# Congruent effusion and the minimum of the molecular flux

A solid oxide $\mathrm{MO}_x$ effuses **congruently** when the vapour leaving its container carries $x$ oxygen atoms per metal atom, so that the loss has the composition of the solid. The problems below show that this happens at the single minimum of the total molecular effusion rate, taken as a function of the oxygen pressure at fixed temperature. The last problem locates that minimum for a model of $\mathrm{Ga_2O_3}$.

## Premises and notation

1. **Solid.** The oxide is pure and has a fixed composition $x>0$. Its chemical potential $\mu_s$ per formula unit $\mathrm{MO}_x$ is taken to be independent of pressure.
2. **Vapour.** The gas in the cell is a uniform ideal mixture at the fixed temperature $T$, in equilibrium with the solid. It consists of a finite list of species $\mathrm{M}_{a_i}\mathrm{O}_{b_i}$ with molecular masses $m_i$ and partial pressures $p_i$. The list contains M, O, $\mathrm{O_2}$ and the gaseous metal oxides.
3. **Orifice.** Molecules escape into vacuum through an orifice of area $A$, without colliding with one another in it. They arrive at the orifice with the Maxwell distribution. A molecule that enters it escapes with a probability $w>0$, which is the same for all species and independent of the pressures.

Chemical potentials are per molecule, $k$ is the Boltzmann constant and $p^\circ$ is the standard pressure. The oxygen pressure is expressed through

$$y=\frac{p(\mathrm{O_2})}{p^\circ},\qquad u=\ln y .$$

A prime denotes $d/du$ at fixed $T$. Sums over $i$ run over all gas species.

## Problem 1. The lines of the volatility diagram

*Express every partial pressure over the oxide as a function of $u$.*

**Solution.** At equilibrium the chemical potential of each species is the sum of those of its atoms, $\mu_\mathrm{M}$ and $\mu_\mathrm{O}$. Molecular oxygen and the solid fix these two quantities:

$$\mu_\mathrm{O}=\tfrac12\left(\mu^\circ_{\mathrm{O_2}}+kTu\right),\qquad \mu_\mathrm{M}=\mu_s-x\mu_\mathrm{O}.$$

For species $i$ it follows that

$$\mu_i^\circ+kT\ln\frac{p_i}{p^\circ}=a_i\mu_\mathrm{M}+b_i\mu_\mathrm{O}=a_i\mu_s+(b_i-xa_i)\,\mu_\mathrm{O}.$$

Solving for the pressure gives

$$p_i=p^\circ K_i\,e^{\nu_i u},\qquad \nu_i=\frac{b_i-xa_i}{2}, \tag{1}$$

where $kT\ln K_i=-(\mu_i^\circ-a_i\mu_s-\nu_i\mu^\circ_{\mathrm{O_2}})$. Thus $K_i$ is the equilibrium constant of the reaction

$$a_i\,\mathrm{MO}_x(\mathrm s)+\nu_i\,\mathrm{O_2}\rightleftharpoons \mathrm{M}_{a_i}\mathrm{O}_{b_i}(\mathrm g),$$

in which a negative $\nu_i$ means that oxygen is released.

A volatility diagram plots $\ln p_i$ against $u$, and on it each species is a straight line of slope $\nu_i$. The slope is $-x/2$ for M, $1/2$ for O and $1$ for $\mathrm{O_2}$, whose constant is $K=1$. The number $2\nu_i$ also has a chemical meaning: it is the count of oxygen atoms that the molecule holds in excess of the composition of the solid.

## Problem 2. The effusion flux

*Find the number $J_i$ of molecules of species $i$ that escape per unit time and unit orifice area, and write down the total molecular flux $J$.*

**Solution.** The number density is $p_i/kT$. Molecules with a velocity component $v>0$ along the outward normal reach the orifice at a rate proportional to $v$. Averaging with the Maxwell distribution of that component and multiplying by $w$ gives the Hertz–Knudsen formula,

$$J_i=w\,\frac{p_i}{kT}\int_0^\infty v\,\sqrt{\frac{m_i}{2\pi kT}}\;e^{-m_iv^2/2kT}\,dv=\frac{w\,p_i}{\sqrt{2\pi m_ikT}}. \tag{2}$$

Inserting (1) turns the total into a sum of exponentials:

$$J(u)=\sum_i J_i=\sum_i C_i\,e^{\nu_iu},\qquad C_i=\frac{w\,p^\circ K_i}{\sqrt{2\pi m_ikT}}>0. \tag{3}$$

Each molecule counts once in $J$, whatever its mass or number of atoms. The total molecular effusion rate of the cell is $AJ$. The coefficients $C_i$ do not depend on $u$.

## Problem 3. The slope of the total flux

*Relate $J'$ to the fluxes of metal atoms and oxygen atoms in the escaping vapour.*

**Solution.** Counting the atoms in all species, the two fluxes are

$$\Gamma_\mathrm{M}=\sum_i a_iJ_i,\qquad \Gamma_\mathrm{O}=\sum_i b_iJ_i ,$$

and the O/M ratio of the escaping vapour is $r=\Gamma_\mathrm{O}/\Gamma_\mathrm{M}$. Differentiating (3) multiplies each term by its slope $\nu_i$. By (1) that slope is half the oxygen excess of the molecule, so

$$J'=\sum_i\nu_iJ_i=\tfrac12\left(\Gamma_\mathrm{O}-x\,\Gamma_\mathrm{M}\right)=\tfrac12\,\Gamma_\mathrm{M}\,(r-x). \tag{4}$$

Since $\Gamma_\mathrm{M}>0$, the slope $J'$ has the sign of $r-x$. The total flux falls with rising oxygen pressure where the escaping vapour is richer in metal than the solid, and rises where that vapour is richer in oxygen. A species with $b_i=xa_i$ adds a constant to $J$ and nothing to either side of (4).

## Problem 4. One minimum, at the congruent point

*(a) Show that $J(u)$ has one stationary point, that it is the global minimum, and that effusion is congruent there and nowhere else. (b) Find the role of the equal escape probabilities.*

**Solution.** (a) A second differentiation gives

$$J''=\sum_i\nu_i^2J_i>0, \tag{5}$$

because no term is negative and the $\mathrm{O_2}$ term is positive. Hence $J'$ is strictly increasing and has at most one zero.

For existence, examine the two ends. As $u\to+\infty$, the terms of $J'$ with $\nu_i<0$ vanish and the $\mathrm{O_2}$ term grows without bound, so $J'\to+\infty$. As $u\to-\infty$, the terms with $\nu_i>0$ vanish and the term of the metal atom, with slope $-x/2$, goes to $-\infty$, so $J'\to-\infty$. The continuous function $J'$ therefore has one zero, $u^*$. It is negative to the left of $u^*$ and positive to the right, which makes $u^*$ the global minimum of $J$. With (4),

$$\boxed{\;J\ \text{is minimal}\iff\sum_i\nu_iJ_i=0\iff\frac{\Gamma_\mathrm{O}}{\Gamma_\mathrm{M}}=x\;} \tag{6}$$

The oxygen pressure increases strictly with $u$, so $J$ as a function of $p(\mathrm{O_2})$ has the same single minimum, at $p^*=p^\circ e^{u^*}$.

(b) A common $w$ cancels from (6), so $p^*$ is independent of $w$ and of $A$. If each species has its own constant probability $w_i>0$, the coefficients $C_i$ change but stay positive and independent of $u$. Equations (4) to (6) then still hold for the fluxes that escape, while the position of the minimum depends on the ratios of the $w_i$.

## Problem 5. The range in which the oxide exists

*Equation (3) defines $J$ for all real $u$, but premise 2 requires the oxide to be present. Find the condition under which the minimum belongs to the stable oxide.*

**Solution.** Consider a competing condensed phase $\mathrm{MO}_z$ of fixed composition, with chemical potential $\mu_z$ per metal atom. It does not form as long as

$$\mu_z>\mu_\mathrm{M}+z\mu_\mathrm{O}=\mu_s+(z-x)\,\mu_\mathrm{O}.$$

Since $\mu_\mathrm{O}$ increases linearly with $u$, a phase with $z<x$ sets a lower bound on $u$ and a phase with $z>x$ sets an upper bound. Together the bounds define the predominance interval $u_-<u<u_+$ of the oxide.

For the pure metal, $z=0$, the condition says that the pressure of metal atoms stays below their saturation pressure $p_\mathrm{sat}$. With the line $p_\mathrm{M}=p^\circ K_\mathrm{M}\,y^{-x/2}$ from (1), this reads

$$y>y_\mathrm{M}=\left(\frac{K_\mathrm{M}\,p^\circ}{p_\mathrm{sat}}\right)^{2/x}. \tag{7}$$

The stable oxide has a congruent point if $u^*$ lies in its predominance interval. If $u^*<u_-$, then $J'>0$ throughout the interval and the escaping vapour is oxygen-rich at every accessible pressure. If $u^*>u_+$, it is metal-rich throughout. In these two cases $J$ is monotonic over the interval and the oxide has no congruent point within it.

## Problem 6. The cell finds the minimum

*A cell with inert walls has a constant gas volume $V$ and keeps equilibrium between solid and gas at each instant. Let $u^*$ and the initial $u$ lie in the predominance interval, and let solid remain present. (a) Find how $u$ changes with time. (b) Find the steady state when $\mathrm{O_2}$ is fed in at $\Phi$ molecules per unit time.*

**Solution.** (a) Let $E$ be the number of oxygen atoms in the cell minus $x$ times the number of metal atoms. The solid contributes zero to $E$. With the total pressure $P=\sum_ip_i$, the gas contributes

$$E=\frac{V}{kT}\sum_i2\nu_i\,p_i=\frac{2V}{kT}\,P'.$$

Evaporation and condensation conserve atoms, so $E$ changes through the orifice alone. By (4), $dE/dt=-A(\Gamma_\mathrm{O}-x\Gamma_\mathrm{M})=-2AJ'$. The chain rule gives

$$\frac{du}{dt}=-\frac{AkT}{V}\,\frac{J'}{P''},\qquad P''=\sum_i\nu_i^2p_i>0. \tag{8}$$

The rate $du/dt$ is positive below $u^*$, negative above it and zero at $u^*$. Thus $u$ approaches $u^*$ monotonically from either side. Along the way

$$\frac{dJ}{dt}=-\frac{AkT}{V}\,\frac{(J')^2}{P''}\le0,$$

so the total flux falls towards its minimum. Linearising (8) about $u^*$ shows that a small displacement decays as $e^{-t/\tau}$, with

$$\tau=\frac{V}{AkT}\,\frac{\sum_i\nu_i^2p_i}{\sum_i\nu_i^2J_i}\quad\text{evaluated at }u^*. \tag{9}$$

(b) Each molecule fed in adds 2 to $E$, so $dE/dt=2\Phi-2AJ'$ and the steady state obeys $J'(u)=\Phi/A$. Because $J'$ increases through all real values, each $\Phi$ selects one $u$, which is a steady state of the oxide if it lies in the predominance interval. A feed holds the cell to the right of the minimum, and a withdrawal of oxygen ($\Phi<0$) holds it to the left.

## Problem 7. Total pressure and mass flux

*Show that the total pressure $P$ and the mass flux $G=\sum_im_iJ_i$ each have one minimum, at $u_P$ and $u_G$. Order $u^*$, $u_P$ and $u_G$ when every species with $\nu_i<0$ is heavier than every species with $\nu_i>0$.*

**Solution.** Both functions are sums of the exponentials $e^{\nu_iu}$ with positive coefficients, so the argument of Problem 4 gives each a single minimum. The condition $P'=\sum_i\nu_ip_i=0$ says that the gas *inside* the cell has O/M $=x$. This differs from (6), because (2) weights each pressure with $m_i^{-1/2}$.

Choose a mass $\bar m$ between the heavy group and the light group. At $u^*$ the sum $\sum_i\nu_iJ_i$ vanishes, so any multiple of it may be subtracted:

$$P'(u^*)=\frac{\sqrt{2\pi kT}}{w}\sum_i\nu_i\left(\sqrt{m_i}-\sqrt{\bar m}\right)J_i<0 .$$

The sign follows because $\nu_i$ and the bracket have opposite signs in every term with $\nu_i\ne0$. Hence $u_P>u^*$, and the gas inside a congruently effusing cell is metal-rich. At $u_P$ the sum $\sum_i\nu_ip_i$ vanishes, and the same device gives

$$G'(u_P)=\frac{w}{\sqrt{2\pi kT}}\sum_i\nu_i\left(\sqrt{m_i}-\sqrt{\bar m}\right)p_i<0 .$$

Under the stated condition on the masses, the order is therefore

$$u^*<u_P<u_G. \tag{10}$$

## Problem 8. A sesquioxide with two vapour species

*For $\mathrm{M_2O_3}$, where $x=3/2$, keep just the terms of $\mathrm{M_2O}$ and $\mathrm{O_2}$. Call their masses $m_1$ and $m_4$, and let $K_1$ belong to $\mathrm{M_2O_3(s)}\rightleftharpoons\mathrm{M_2O}+\mathrm{O_2}$. Find the three minima in closed form.*

**Solution.** The slopes are $\nu_1=-1$ and $\nu_4=1$, and the pressures are $p_1=p^\circ K_1/y$ and $p_4=p^\circ y$. Condition (6) becomes $J_1=J_4$, or $K_1/(y\sqrt{m_1})=y/\sqrt{m_4}$. Its root $y_0$ and the flux $J_0$ of either species at that root are

$$y_0=\sqrt{K_1}\left(\frac{m_4}{m_1}\right)^{1/4},\qquad J_0=\frac{w\,p^\circ\sqrt{K_1}}{\sqrt{2\pi kT\sqrt{m_1m_4}}}. \tag{11}$$

With $s=\ln(y/y_0)$ the two fluxes are $J_0e^{-s}$ and $J_0e^{s}$, so

$$J=2J_0\cosh s,\qquad r=\frac{J_1+2J_4}{2J_1}=\frac12+e^{2s}.$$

The minimum of the hyperbolic cosine and the ratio $r=3/2$ both fall at $s=0$.

The total pressure is proportional to $K_1/y+y$ and is least at $y=\sqrt{K_1}$. The mass flux is proportional to $\sqrt{m_1}\,K_1/y+\sqrt{m_4}\,y$ and is least at $y=\sqrt{K_1}\,(m_1/m_4)^{1/4}$. Successive minima are thus separated by the factor $(m_1/m_4)^{1/4}$ in oxygen pressure, in the order (10) when $m_1>m_4$.

## Problem 9. A model of Ga₂O₃ at 1600 K

*Take a model oxide of fixed composition $\mathrm{Ga_2O_3}$ at 1600 K whose vapour consists of $\mathrm{Ga_2O}$, Ga, O and $\mathrm{O_2}$. Its equilibrium constants are the assumed round values in the table, so all results below are those of the model.*

| $i$ | Species | Reaction | $\nu_i$ | $K_i$ |
|---|---|---|---|---|
| 1 | $\mathrm{Ga_2O}$ | $\mathrm{Ga_2O_3(s)}\rightleftharpoons\mathrm{Ga_2O}+\mathrm{O_2}$ | $-1$ | 10⁻¹² (assumed) |
| 2 | Ga | $\tfrac12\mathrm{Ga_2O_3(s)}\rightleftharpoons\mathrm{Ga}+\tfrac34\mathrm{O_2}$ | $-3/4$ | 5 × 10⁻¹³ (assumed) |
| 3 | O | $\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{O}$ | $1/2$ | 10⁻⁵ (assumed) |
| 4 | $\mathrm{O_2}$ | none | $1$ | 1 |

The standard pressure is 10⁵ Pa, and the atomic masses are 69.723 amu for Ga and 15.999 amu for O. The pure metal is the model's one competing condensed phase, with an assumed saturation pressure of 100 Pa. The cell has an assumed gas volume of 1 cm³, an assumed orifice area of 1 mm² and an assumed escape probability $w$ = 1.

*(a) Find the congruent oxygen pressure and the vapour composition. (b) Check that the oxide is stable there. (c) Follow the flux on both sides of that point. (d) Locate the minima of $P$ and $G$. (e) Find the relaxation time and the steady loss of the unfed cell.*

**Solution.** (a) Equation (11) supplies the scales: $p^\circ y_0$ = 0.06736 Pa and $J_0$ = 7.84 × 10²⁰ m⁻² s⁻¹. In terms of $s=\ln(y/y_0)$, the four-species flux (3) is

$$\frac{J}{J_0}=2\cosh s+c_2\,e^{-3s/4}+c_3\,e^{s/2},$$

where the coefficients are the fluxes of Ga and O at $y_0$ in units of $J_0$:

$$c_2=K_2\,y_0^{-7/4}\sqrt{m_4/m_2},\qquad c_3=K_3\,y_0^{-1/2}\sqrt{m_4/m_3}.$$

Their values are $c_2$ = 0.0214 and $c_3$ = 0.0172. The escaping vapour has the ratio

$$r=\frac{J_1+J_3+2J_4}{2J_1+J_2}.$$

At $s=0$ this is $(3+c_3)/(2+c_2)$ = 1.493. The value is below $3/2$, so by (4) the full flux is still falling at the two-species minimum. Setting $r=3/2$ gives $4J_1+3J_2=2J_3+4J_4$, that is,

$$2\sinh s-\tfrac34\,c_2\,e^{-3s/4}+\tfrac12\,c_3\,e^{s/2}=0,$$

which is also the equation $dJ/ds=0$. Its root is $s^*$ = 0.00368, and the congruent oxygen pressure is $p^*=p^\circ y_0e^{s^*}$ = 0.06761 Pa. Equations (1) and (2) then give the vapour:

| Species | $p_i$ (Pa) | $J_i$ (m⁻² s⁻¹) | Share of $J$ (%) |
|---|---|---|---|
| $\mathrm{Ga_2O}$ | 0.148 | 7.81 × 10²⁰ | 48.87 |
| Ga | 0.00212 | 1.67 × 10¹⁹ | 1.05 |
| O | 8.22 × 10⁻⁴ | 1.35 × 10¹⁹ | 0.85 |
| $\mathrm{O_2}$ | 0.0676 | 7.87 × 10²⁰ | 49.23 |

(b) With $2/x=4/3$ and $K_\mathrm{M}=K_2$, the metal boundary (7) lies at an oxygen pressure of 3.97 × 10⁻⁸ Pa, below $p^*$. Equivalently, the Ga pressure at the congruent point is 2.12 × 10⁻⁵ times the saturation pressure. The minimum therefore lies inside the predominance interval of the model oxide.

(c) With a star marking values at the congruent point, the fluxes vary as follows:

| $p(\mathrm{O_2})/p^*$ | $J/J^*$ | Escaping O/Ga | $\Gamma_\mathrm{Ga}/\Gamma_\mathrm{Ga}^*$ |
|---|---|---|---|
| 1/10 | 5.00 | 0.507 | 9.95 |
| 1/2 | 1.25 | 0.748 | 2.00 |
| 1 | 1 | 1.50 | 1 |
| 2 | 1.25 | 4.50 | 0.501 |
| 10 | 5.00 | 99.6 | 0.101 |

The total flux rises on both sides, and the ratio passes through $3/2$ at the minimum. The gallium flux $\Gamma_\mathrm{Ga}=2J_1+J_2$ has no minimum, because both of its terms have negative slopes. An oxygen feed therefore lowers the loss of gallium while it raises the total molecular flux.

By (4) the slope of the total flux has the sign of $r-x$, which the plot of $J/J^*$ and $r/x$ against the oxygen pressure shows for the four-species model at 1600 K, with $x=3/2$. The flux falls where the escaping vapour is gallium-rich, $r/x<1$, and rises where it is oxygen-rich, $r/x>1$. The curve of $r/x$ crosses 1 at $p^*$ = 0.0676 Pa, exactly where $J$ is least.

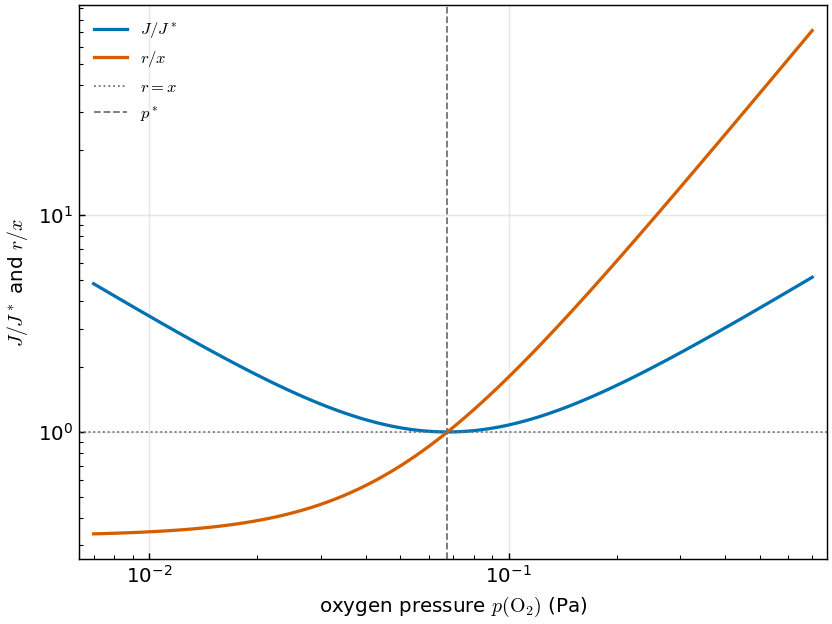

(d) Both $\mathrm{Ga_2O}$ and Ga are heavier than O and $\mathrm{O_2}$, so the order (10) applies. Solving $\sum_i\nu_ip_i=0$ puts the minimum of the total pressure at an oxygen pressure of 0.100 Pa, where the escaping vapour has O/Ga = 2.70. Solving $\sum_i\nu_im_iJ_i=0$ puts the minimum of the mass flux at 0.149 Pa. At the congruent point itself, the gas inside the cell has O/Ga = 0.953, and the faster escape of the light species raises this ratio to $3/2$ in the outgoing flux.

(e) Equation (9) gives $\tau$ = 6.21 ms. With this time constant the unfed model cell settles at $p^*$ = 0.0676 Pa, where the total molecular flux takes its least value, $J^*$ = 1.60 × 10²¹ m⁻² s⁻¹. It then loses mass at the rate $AG$ = 2.46 × 10⁻¹⁰ kg/s, with three oxygen atoms escaping for every two gallium atoms.